# How do I get the precracked fraction of an implanted plane from splitting-front speeds?

## Question

In a layer-transfer exercise, a mode I splitting front runs along a buried implanted plane in silicon. Its speed $v$ is read at several values of the quasi-static energy release rate $G$, which I will call the load. Plane A is a reference on which no area has opened. Plane B received the same implant and was then overannealed, so that microcracks cover an unknown fraction $\theta$ of it before the front arrives. The readings are made up for the exercise and rounded as data are.

| Reading | A: $G$ (J/m²) | A: $v$ (m/s) | B: $G$ (J/m²) | B: $v$ (m/s) |
|---|---|---|---|---|
| 1 | 4.00 | 1270 | 2.50 | 1350 |
| 2 | 5.00 | 1930 | 3.00 | 2030 |
| 3 | 6.00 | 2520 | 4.00 | 2680 |
| 4 | 8.00 | 3050 | 6.00 | 3520 |
| 5 | 12.00 | 3730 | 10.00 | 4030 |

Three kinds of error are stated. All are independent, have zero mean and are given as standard deviations:

- each speed has an error $\sigma$ = 50 m/s;
- each load has a relative scatter $\eta$ = 1 %;
- each series has its own load calibration, uncertain by $\varepsilon$ = 2 %.

The model is

$$G\left(1-\frac{v}{c_R}\right)=(1-\theta)\,G_c ,$$

with $c_R$ the Rayleigh speed and $G_c$ the fracture energy of the unopened part of the plane. None of $\theta$, $G_c$ and $c_R$ is given. How do I extract them with error bars? How can $\theta$ be separated from $G_c$, and does an error in $c_R$ spoil it? I also need the speed on plane B at $G_0$ = 2.20 J/m².

## Answer

Plot $v$ against $1/G$. The model makes the two series straight lines with a common intercept. The intercept is $c_R$, the slope of line A is $-c_RG_c$, and the ratio of the slopes is $1-\theta$. The fit has a closed form, which lets us follow each error through to the result.

### 1. Premises and the speed law

**The solid.** Take it to be homogeneous, isotropic and linearly elastic, with a straight mode I front and loads that do not change in time. It is effectively unbounded, meaning that no reflected wave reaches the front during a reading. A surface parallel to the plane at distance $h$ returns its first wave a time $2h/c_l$ after the front starts, where $c_l$ is the longitudinal wave speed, so the reading must end before then.

**The energy supply.** $G$ is the release rate that a stationary crack of the same length would have under the same loads. A front moving at speed $v$ receives the energy $g(v)\,G$ per unit area swept. For the dynamic factor we adopt Freund's linear approximation,

$$g(v)=1-\frac{v}{c_R},\qquad 0\le v<c_R .$$

**The energy cost.** The microcracks are small and evenly spread, so that the front averages over many of them. They enter the model by removing area that would otherwise have to be broken; they carry no gas pressure and supply no energy. The ligaments between them cost $G_c$ per unit area, both new faces included, independently of speed.

When the front sweeps an area $dA$, it breaks ligaments of area $(1-\theta)\,dA$. The cost per unit swept area is therefore

$$\Gamma=(1-\theta)\,G_c .$$

Setting supply equal to cost gives your balance, and solving it for the speed gives

$$v=c_R\left[1-\frac{(1-\theta)\,G_c}{G}\right],\qquad G>\Gamma . \tag{1}$$

For $G\le\Gamma$ the balance has no solution with positive speed, and the front stays at rest.

### 2. What the readings can determine

Equation (1) contains $\theta$ and $G_c$ through the single product $\Gamma$. Two pairs $(\theta,G_c)$ with the same product give the same speed at every load. Series B by itself therefore cannot separate them, however many readings it has.

The reference plane supplies the missing relation. We take it to have no opened area, the same ligament fracture energy as plane B and the same Rayleigh speed. Then

$$\Gamma_A=G_c,\qquad \Gamma_B=(1-\theta)\,G_c,\qquad r\equiv\frac{\Gamma_B}{\Gamma_A}=1-\theta . \tag{2}$$

Write $c$ for $c_R$, put $x=1/G$, and label the series by $s$ = A, B. Equation (1) becomes

$$v=c-a_s x,\qquad a_s=c\,\Gamma_s ,$$

which is linear in the three unknowns $c$, $a_A$ and $a_B$.

### 3. The fit

All speeds have the same error, so we give them equal weights and minimise

$$\chi^2=\frac{1}{\sigma^2}\sum_i\left(v_i-c+a_s x_i\right)^2 .$$

The sum runs over all $N=10$ readings, and inside such a sum $s$ means the series to which reading $i$ belongs. The load errors will be carried through this same estimator in section 5. Define

$$T_s=\sum_{i\in s}x_i,\qquad S_s=\sum_{i\in s}x_i^2,\qquad U_s=\sum_{i\in s}x_iv_i,\qquad V=\sum_i v_i .$$

Setting the derivatives with respect to $a_s$ and $c$ to zero gives

$$U_s-cT_s+a_sS_s=0,\qquad V-Nc+a_AT_A+a_BT_B=0 .$$

With the abbreviations $m_s=T_s/S_s$ and $p_s=U_s/S_s$, the first equation reads $a_s=m_sc-p_s$. Inserting this into the second and using $p_sT_s=m_sU_s$, we find

$$c=\frac{V-m_AU_A-m_BU_B}{D}=\frac1D\sum_i(1-m_sx_i)\,v_i,\qquad D=N-m_AT_A-m_BT_B , \tag{3}$$

$$\Gamma_s=m_s-\frac{p_s}{c}. \tag{4}$$

Since $m_s^2S_s=m_sT_s$, expanding the square shows that $D=\sum_i(1-m_sx_i)^2$. Thus $D$ is positive, and the solution unique, as soon as one of the series contains two different loads.

Your table gives:

| Quantity | Series A | Series B |
|---|---|---|
| $T_s$ (m²/J) | 0.8250 | 1.250 |
| $S_s$ (m⁴/J²) | 0.1528 | 0.3714 |
| $m_s$ (J/m²) | 5.398 | 3.366 |
| $p_s$ (W/m) | 11878 | 7745 |

Further, $V$ = 26110 m/s and $D$ = 1.340. Equations (2) to (4) then yield

- $c_R$ = 4948 m/s,
- $G_c=\Gamma_A$ = 2.997 J/m²,
- $\Gamma_B$ = 1.800 J/m²,
- $\theta$ = 0.399.

The residuals, reading minus fit, are in m/s:

| Reading | 1 | 2 | 3 | 4 | 5 |
|---|---|---|---|---|---|
| A | 29 | -52 | 43 | -44 | 18 |
| B | -35 | 52 | -41 | 57 | -27 |

They give $\chi^2$ = 6.9. With Gaussian speed errors and no load scatter, the minimum of $\chi^2$ has $N-3=7$ degrees of freedom, hence mean 7 and standard deviation $\sqrt{14}$. The value found lies within one standard deviation of that mean, so the readings are consistent with two lines of common intercept.

Compared with the reference plane A, the overannealed plane B carries a faster front at the same load, as the plot of the readings and the fitted lines against $1/G$ shows. Both lines start from $c_R$ = 4948 m/s at $1/G=0$, and the slope of line B is $1-\theta$ = 0.601 times that of line A. Each line reaches zero speed at $1/G=1/\Gamma_s$, beyond which the front stays at rest.

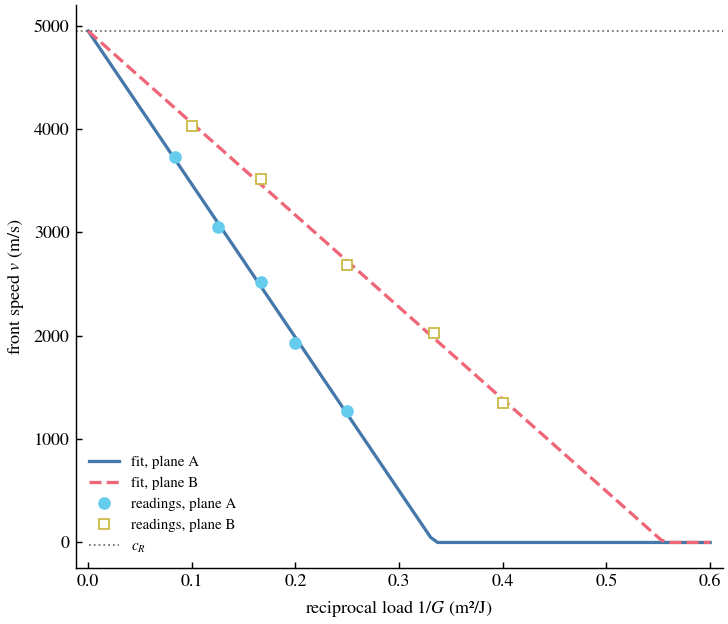

### 4. How the speed errors carry through

All error propagation below is to first order in the errors. The results depend on the speeds through the three quantities $c$, $p_A$ and $p_B$, which are linear in the speeds:

$$\delta c=\sum_i u_i\,\delta v_i,\qquad u_i=\frac{1-m_sx_i}{D},\qquad \delta p_s=\frac{1}{S_s}\sum_{i\in s}x_i\,\delta v_i . \tag{5}$$

For independent speed errors their variances are

$$\operatorname{Var}c=\sigma^2\sum_iu_i^2=\frac{\sigma^2}{D},\qquad \operatorname{Var}p_s=\frac{\sigma^2}{S_s}.$$

These three quantities are uncorrelated. The two $p_s$ use different readings, and

$$\operatorname{Cov}(c,p_s)=\frac{\sigma^2}{DS_s}\sum_{i\in s}(1-m_sx_i)\,x_i=\frac{\sigma^2\,(T_s-m_sS_s)}{DS_s}=0 .$$

Their contributions to any result therefore add in quadrature.

**The fracture energies.** Differentiate (4) and substitute $p_s/c=m_s-\Gamma_s$:

$$\delta\Gamma_s=\frac{(m_s-\Gamma_s)\,\delta c-\delta p_s}{c}. \tag{6}$$

It follows that

$$\operatorname{Var}\Gamma_s=\frac{\sigma^2}{c^2}\left[\frac1{S_s}+\frac{(m_s-\Gamma_s)^2}{D}\right],\qquad \operatorname{Cov}(\Gamma_A,\Gamma_B)=\frac{\sigma^2}{c^2}\,\frac{(m_A-\Gamma_A)(m_B-\Gamma_B)}{D}.$$

The standard errors from the speeds are 43 m/s for $c_R$, 0.033 J/m² for $\Gamma_A$ and 0.021 J/m² for $\Gamma_B$. The two fracture energies have a correlation coefficient of 0.40. It is positive because raising the common intercept raises both of them.

**The opened fraction.** From (2), $\delta\theta=-r\,(\delta\Gamma_B/\Gamma_B-\delta\Gamma_A/\Gamma_A)$. Inserting (6) gives

$$\delta\theta=\frac rc\left[\frac{\delta p_B}{\Gamma_B}-\frac{\delta p_A}{\Gamma_A}-K\,\delta c\right],\qquad K=\frac{m_B}{\Gamma_B}-\frac{m_A}{\Gamma_A}, \tag{7}$$

and so

$$\operatorname{Var}\theta=\frac{r^2\sigma^2}{c^2}\left[\frac{1}{S_A\Gamma_A^2}+\frac{1}{S_B\Gamma_B^2}+\frac{K^2}{D}\right]. \tag{8}$$

The speed errors thus contribute 0.0076 to the standard error of $\theta$. Treating $\Gamma_A$ and $\Gamma_B$ as independent would give the larger value 0.0098, because it would miss the part of their errors that cancels in the ratio.

Equation (7) also answers your question about $c_R$. At fixed $p_A$ and $p_B$, an error in the intercept shifts the fraction by

$$\delta\theta=-rK\,\frac{\delta c}{c}.$$

Here $K$ = 0.068 and $rK$ = 0.041, and the last term of (8) makes up 0.22 % of that variance.

To see when this term vanishes, suppose each load of series B is $r$ times the corresponding load of series A. By (1) the two series then have the same speeds. Their $x$ values differ by the factor $1/r$, so $m_B=r\,m_A$. Together with $\Gamma_B=r\,\Gamma_A$ this gives $K=0$. Running both planes at the same speeds removes the first-order effect of the intercept on $\theta$.

The other two terms of (8) show which readings carry the information. On the fitted lines $\Gamma_sx_i=1-v_i/c$, so

$$S_s\Gamma_s^2=\sum_{i\in s}\left(1-\frac{v_i}{c}\right)^2 .$$

Slow fronts contribute most to this sum: the slowest reading on plane B counts 16 times as much as the fastest. Each term is less than 1 for a moving front. With five readings per plane, the speed contribution to the error of $\theta$ therefore exceeds $r\,(\sigma/c)\sqrt{2/5}$ = 0.0038 for any choice of loads.

### 5. How the load errors carry through

**Scatter of single loads.** Suppose a load is recorded as $1+\eta_i$ times its true value, where $\eta_i$ has standard deviation $\eta$. The true reciprocal load is then $x_i(1+\eta_i)$, with $x_i$ the recorded one, and the front runs at

$$v_i=c-c\,\Gamma_sx_i-c\,\Gamma_sx_i\,\eta_i .$$

The fit sees the last term as a speed error $\delta v_i=-c\,\Gamma_sx_i\eta_i$. For any fitted quantity $q$ whose response to the speeds is $\delta q=\sum_iw_i\,\delta v_i$, the load scatter therefore adds the variance

$$\operatorname{Var}_\eta q=\eta^2c^2\sum_i\left(w_i\,\Gamma_s\,x_i\right)^2 . \tag{9}$$

For $c_R$ the weights are the $u_i$ of (5). For $G_c$ and $\theta$ they follow from putting (5) into (6) and (7):

$$w_i^{(G_c)}=\frac1c\left[(m_A-\Gamma_A)\,u_i-\frac{x_i}{S_A}\,\delta_{sA}\right],\qquad w_i^{(\theta)}=\frac rc\left[\pm\frac{x_i}{S_s\Gamma_s}-K\,u_i\right].$$

Here $\delta_{sA}$ is 1 for series A and 0 for series B. The plus sign holds for series B and the minus sign for series A.

**Calibration of a whole series.** Now let all recorded loads of series $s$ be $f_s$ times the true ones. Then $T_s$ and $U_s$ are divided by $f_s$ and $S_s$ by $f_s^2$, so $m_s$ and $p_s$ are multiplied by $f_s$. The products $m_sT_s$ and $m_sU_s$ do not change. By (3) and (4),

$$c\to c,\qquad \Gamma_s\to f_s\,\Gamma_s,\qquad r\to\frac{f_B}{f_A}\,r .$$

The products $\Gamma_sx_i$ do not change either, so a calibration error leaves no trace in the residuals. For independent factors of mean 1 and standard deviation $\varepsilon$, the contributions to the standard errors are zero for $c_R$, $\varepsilon G_c$ for $G_c$, and $\sqrt2\,r\varepsilon$ for $\theta$.

**The budget.** The three sources are independent and add in quadrature:

| Source | $c_R$ (m/s) | $G_c$ (J/m²) | $\theta$ |
|---|---|---|---|
| Speed errors | 43 | 0.033 | 0.0076 |
| Load scatter, eq. (9) | 17 | 0.020 | 0.0046 |
| Load calibration | 0 | 0.060 | 0.0170 |
| Total | 46 | 0.072 | 0.0192 |

The calibration is the largest entry for both $G_c$ and $\theta$, and it does not depend on the number of readings. If the two series shared one calibration, $f_A=f_B$ would cancel in $r$ and the total error of $\theta$ would fall to 0.0089. The calibration error of $G_c$ would remain.

### 6. Two checks

**The intercept against an elastic model.** The compiled stiffnesses of silicon (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. Define an isotropic model solid by their Voigt averages,

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \lambda=\frac{C_{11}+4C_{12}-2C_{44}}{5},$$

and give it an assumed density $\rho$ = 2300 kg/m³. Its transverse and longitudinal wave speeds are $c_t=\sqrt{\mu/\rho}$ = 5439 m/s and $c_l=\sqrt{(\lambda+2\mu)/\rho}$ = 9055 m/s. The Rayleigh speed is $c_t\sqrt\xi$, where $\xi$ is the root with $0<\xi<1$ of Rayleigh's equation,

$$(2-\xi)^2=4\sqrt{1-\xi}\,\sqrt{1-\xi\,c_t^2/c_l^2}.$$

The root is $\xi$ = 0.8354, so the model solid has a Rayleigh speed of 4972 m/s. This lies within one standard error of the fitted intercept.

Equation (4) came from minimising over $a_s$, so it also holds when $c$ is imposed. Imposing the model's value gives $\theta$ = 0.3990, against 0.3992 from the free fit. The shift is less than a tenth of the error that the speeds contribute to $\theta$.

**The fraction without the linear dynamic factor.** Let $g(v)$ be any positive function, and let the ligament fracture energy depend on speed, both in the same way on the two planes. The loads that drive the two fronts at one and the same speed are

$$G_A(v)=\frac{G_c(v)}{g(v)},\qquad G_B(v)=\frac{(1-\theta)\,G_c(v)}{g(v)}.$$

The unknown functions cancel in their ratio:

$$\theta=1-\frac{G_B(v)}{G_A(v)} .$$

Reading 2 of series A, which we call $(x_A,v_A)$, has a speed between those of readings 1 and 2 of series B, which we call $(x_1,v_1)$ and $(x_2,v_2)$. Taking $x$ to be linear in $v$ over that one interval gives

$$t=\frac{v_A-v_1}{v_2-v_1},\qquad x_*=x_1+t\,(x_2-x_1),\qquad \theta_{\rm eq}=1-\frac{x_A}{x_*}.$$

The speed errors enter through $\delta t=[\delta v_A-(1-t)\,\delta v_1-t\,\delta v_2]/(v_2-v_1)$, and $\delta\theta_{\rm eq}=(1-\theta_{\rm eq})(x_2-x_1)\,\delta t/x_*$. Their contribution to the standard error is therefore

$$\sigma_{\rm eq}=(1-\theta_{\rm eq})\,\frac{|x_2-x_1|}{x_*}\,\frac{\sigma}{v_2-v_1}\,\sqrt{1+(1-t)^2+t^2}.$$

These three readings give $\theta_{\rm eq}$ = 0.417 with $\sigma_{\rm eq}$ = 0.011. The value from the full fit lies within $2\sigma_{\rm eq}$ of it.

### 7. What rests on the reference plane

The speeds determine the ratio $r$; reading it as $1-\theta$ used the premises of section 2. Suppose instead that plane A has an opened fraction $\theta_A$, and that overannealing multiplies the ligament fracture energy by a factor $\kappa$. Then $r=\kappa(1-\theta)/(1-\theta_A)$, or

$$\theta=1-\frac{r\,(1-\theta_A)}{\kappa}.$$

An assumed $\theta_A$ = 0.05 with $\kappa=1$ would give $\theta$ = 0.429. An assumed $\kappa$ = 0.9 with $\theta_A=0$ would give $\theta$ = 0.332. Both shifts exceed the total standard error of $\theta$. Neither alters the fitted lines or $\chi^2$, so these readings cannot test the two premises.

### 8. The predicted speed and the result

At $x_0=1/G_0$, with $G_0$ read on the load scale of series B, the fitted line is

$$v_0=c\,(1-\Gamma_Bx_0)=c\,(1-m_Bx_0)+p_Bx_0 .$$

The second form contains the uncorrelated quantities $c$ and $p_B$, so the speed errors give

$$\operatorname{Var}v_0=\sigma^2\left[\frac{(1-m_Bx_0)^2}{D}+\frac{x_0^2}{S_B}\right].$$

At $G_0$ = 2.20 J/m² the front on plane B runs at 899 m/s, with a standard error of 44 m/s from the speed readings. This load is below $\Gamma_A$, so a front on the reference plane would stay at rest.

Under the premises of sections 1 and 2, and with all three stated errors included, the model parameters that follow from the exercise's readings are

- $c_R$ = (4.95 ± 0.05) km/s,
- $G_c$ = (3.00 ± 0.07) J/m²,
- $\theta$ = 0.40 ± 0.02.

Microcracks had opened 40 % of the overannealed plane before the front arrived, which lowers the load needed to move the front from 3.00 to 1.80 J/m².